The electron density at the nucleus of a hydrogen atom can be read directly from an approximate wave function $\varphi$, as $|\varphi(0)|^2$. It can also be found from an identity, exact for the true ground state, that replaces the single point by a sum over all distances: $2\int_0^\infty|\varphi|^2\,dr$ in atomic units. How much the identity helps depends on where $\varphi$ is wrong. If the whole function decays too slowly, as $e^{-\zeta r}$ with $\zeta<1$, the direct value scales as $\zeta^3$ and the identity as $\zeta^2$. Both errors then shrink in step, and the height at which the dashed curve in Fig. 1 meets the left axis is the ratio of these two powers. The solid curve instead runs into the origin. Here only the sharp tip of the function, its cusp, is rounded off, within a small radius $d$. The direct error is proportional to $d$, but the integral feels a dent of that depth only over a width $d$, so its error goes as $d^2$. Compare the solid curve's height at 10% and at 20% with the direct error itself, written as a fraction $e$: the two nearly agree, so the identity's error is close to $e^2$.

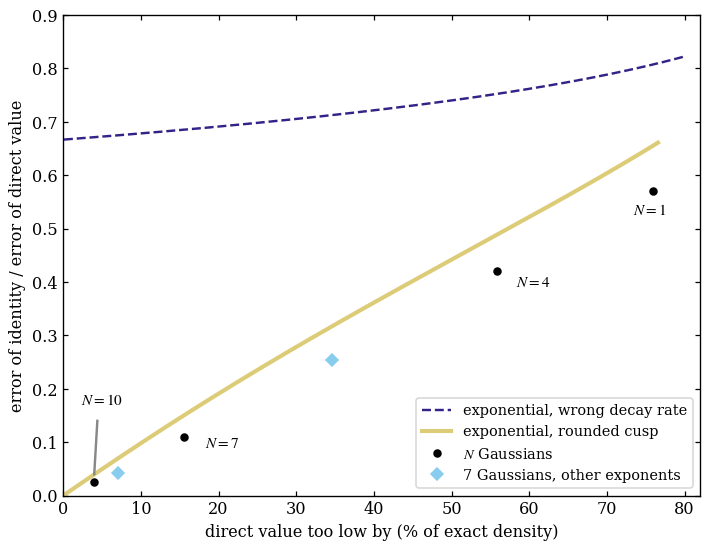

**Figure 1.** Two estimates of the electron density at the nucleus, for approximate ground states of hydrogen. Vertical axis: error of the identity divided by error of the direct value. Curves: model functions with one defect each, of varying size. Symbols: energy-optimized sums of Gaussians, which have no cusp; diamonds mark two other choices of seven exponents.

The Gaussian sums follow the same trend, somewhat below the solid curve. From $N=7$ to $N=10$ the direct error falls about fourfold; the height of the points falls by about the same factor, so the identity's error falls roughly sixteenfold. This suggests that the missing cusp dominates there, though closeness to the curve is no proof: the $N=4$ function is also clearly too small well away from the nucleus.

The square law can be used without knowing the exact density. If the two estimates are low by $e$ and $e^2$, their quotient is

$$\frac{\text{identity}}{\text{direct}}\approx\frac{1-e^2}{1-e}=1+e.$$

Suppose a new Gaussian set gives an identity value 6% above the direct one. Then $e\approx0.06$, and the identity should be low by only about 0.4%. This holds if the cusp is at fault. With a wrong decay rate the quotient is $1/\zeta$, and the same 6% gap would leave the identity 11% low.